F⁻ FROM SLOW-ELECTRON ATTACHMENT TO F₂: HOW THE ION ENERGY RESPONDS

1. Setting and premises

F₂ flows from a remote plasma source used for chamber cleaning. Slow electrons attach to it:

  e + F₂ → F + F⁻

General form: e + RF → R + F⁻, where R is the partner of the fluorine atom.

Conventions
- E_e: kinetic energy of the electron.
- D: energy needed to separate RF, in its lowest level, into R and F in their lowest levels.
- EA: energy released when F, in its lowest level, binds an electron to give F⁻ in its lowest level.
- m_R, m_F: masses of R and F. M = m_R + m_F.
- K: kinetic energy of F⁻ in the laboratory, after the fragments have separated.

Premises of the reference case
- Cold target: RF is at rest and in its lowest level.
- R and F⁻ are both left unexcited.
- The electron mass is set to zero beside m_R and m_F. The electron then brings energy but no momentum, and F⁻ has the mass m_F.
- No collision and no external field acts on the fragments.

2. The result

Energy. Breaking the bond costs D and binding the electron returns EA. The fragments share

  Q = E_e + EA − D.

Momentum. The total is zero, so R and F⁻ leave with equal and opposite momenta of size p:

  Q = p²/(2m_F) + p²/(2m_R) = p²M/(2m_F m_R).

Solve for p² and insert it in K = p²/(2m_F):

  K = (m_R/M)(E_e + EA − D), for Q ≥ 0.

The ion's share carries the mass of the partner. For F₂, m_R/M = 1/2.

Two extensions follow from the same balance. Internal energy E_int of the target adds to Q. Excitation energy E_x left in R subtracts from Q.

3. Reference case

Model F₂ with assumed energies EA = 3.4 eV and D = 1.6 eV. Near-zero electron energy is represented by E_e = 0.

  Q = 1.80 eV
  K₀ = Q/2 = 0.900 eV

The ion is fast although the electron is slow: its energy comes from EA − D.

4. Question

Starting from the reference case, what happens to the energy of F⁻ in each of these cases? Give the sign and the size first by reasoning, then by calculation.

(a) The electron energy is raised to 0.2 eV.
(b) The F₂ molecule holds an assumed vibrational energy of 0.1 eV, without rotation.
(c) The neutral F atom is left with an assumed excitation energy of 0.05 eV.
(d) One F atom is replaced by a model partner R with an assumed mass of 3 m_F. D is unchanged.
(e) The partner is as in (d), but the bond energy is an assumed 2.8 eV.
(f) The partner is as in (d), but the bond energy is an assumed 4 eV. Consider E_e = 0 and E_e = 1 eV.
(g) The F₂ gas has a translational temperature of 600 K. Its molecules stay in their lowest internal level.

5. Prediction by reasoning

(a) Up. The added energy enters Q in full. Equal masses split it equally, so the ion gains half of it.

(b) Up, by half the vibrational energy. The balance does not distinguish energy brought by the electron from energy stored in the molecule.

(c) Down, by half the excitation energy. What stays inside the neutral atom is missing from the motion of both fragments.

(d) Up. Q is unchanged, but at equal momenta the lighter body carries more kinetic energy. The ion's share rises from 1/2 to m_R/M.

(e) Two effects oppose each other: the ion's share rises, while the stronger bond lowers Q. The sign turns at the bond energy D* for which the new K equals K₀:

  (m_R/M)(EA − D*) = (EA − D)/2
  D* = EA − (M/(2m_R))(EA − D).

A bond weaker than D* gives a faster ion; a stronger one gives a slower ion as long as D stays below EA. Here D* = 2.20 eV. The bond energy in (e) lies between D* and EA, so K falls.

The ion energy with the heavier partner falls in a straight line as the bond strengthens, crosses the reference value K₀ at D*, and lies below K₀ at the bond energy of (e). Plotted is K against D for a cold target, with E_e = 0, EA = 3.4 eV and m_R = 3 m_F held fixed.

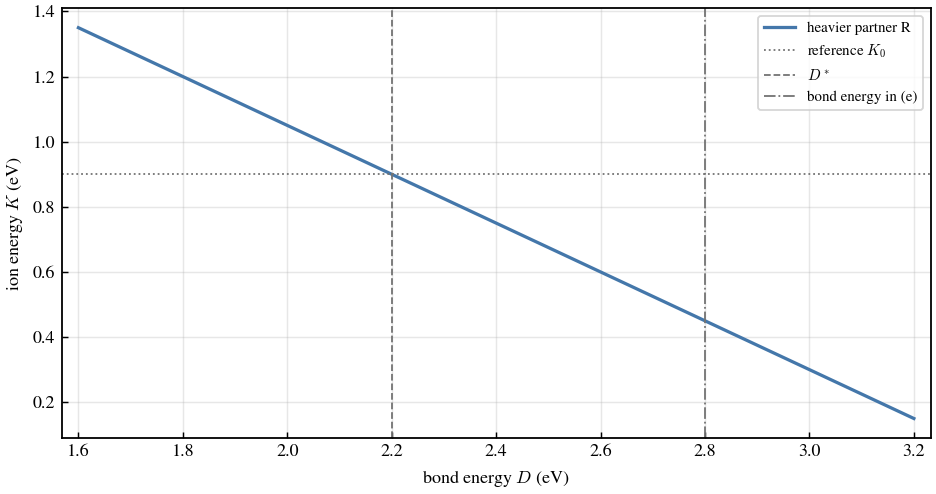

(f) D now exceeds EA, so Q is negative at E_e = 0. Kinetic energies cannot be negative, hence no F⁻ forms by this channel. The electron must supply at least

  E_th = D − EA.

Above this energetic threshold the ion receives the share m_R/M of the excess E_e − E_th.

(g) The mean rises, and the single ion energy becomes a distribution. The molecule's velocity V adds to the ion's velocity u from the breakup:

  K = ½m_F u² + m_F u·V + ½m_F V².

The middle term has either sign and averages to zero over isotropic V. The last term is positive and raises the mean. The middle term grows with u, so a fast breakup amplifies the spread.

6. Calculation

(a) ΔK = E_e/2 = +0.100 eV, so K = 1 eV.

(b) ΔK = E_int/2 = +0.0500 eV, so K = 0.950 eV.

(c) ΔK = −E_x/2 = −0.0250 eV, so K = 0.875 eV.

(d) The ion's share is m_R/M = 0.750.
  K = 1.35 eV, a change of +0.450 eV.
  The ratio to the reference is K/K₀ = 2m_R/M = 1.50.

(e) Q = 0.600 eV.
  K = 0.450 eV, a change of −0.450 eV.
  The larger share does not make up for the smaller Q.

(f) E_th = 0.600 eV. At E_e = 0 the channel is closed.
  At E_e = 1 eV the excess is 0.400 eV and K = 0.300 eV.
  This ion is slower than the reference ion, although its electron brought more energy.

(g) Take a Maxwell distribution of V and the same attachment probability for every molecule, whatever its velocity. Each component of V then has mean square kT/M, with k the Boltzmann constant.

Mean. From ⟨V²⟩ = 3kT/M and m_F/M = 1/2:

  ⟨K⟩ − K₀ = ½m_F(3kT/M) = ¾kT = +0.0388 eV.

Spread. The variance has two parts:
- The middle term gives m_F²u²kT/M. With m_F u² = 2K₀ this is K₀kT.
- The last term is half the molecule's translational energy. That energy has variance (3/2)(kT)², so the last term contributes (3/8)(kT)².
- Their covariance vanishes, because reversing V changes the sign of the middle term alone.

  σ = √(K₀kT + (3/8)(kT)²) = 0.218 eV.

The standard deviation σ exceeds the shift of the mean. Heating the gas therefore shows more in the width of the ion-energy distribution than in its mean.

7. Reading the responses together

- Energy added before breakup, (a) and (b), raises K by the share m_R/M of the addition. Energy retained by the neutral fragment, (c), lowers K by the same share of the amount retained.
- A change of partner acts twice: through the mass share and through D. Mass alone fixes the sign in (d), where D is held; in (e) the comparison with D* fixes it.
- The sign of EA − D decides whether the energy balance allows an electron of zero energy to produce F⁻ from a cold target. If it is negative, its size is the energetic threshold.
- Motion of the target leaves Q unchanged in (g). It changes the laboratory energy by adding a velocity to the ion.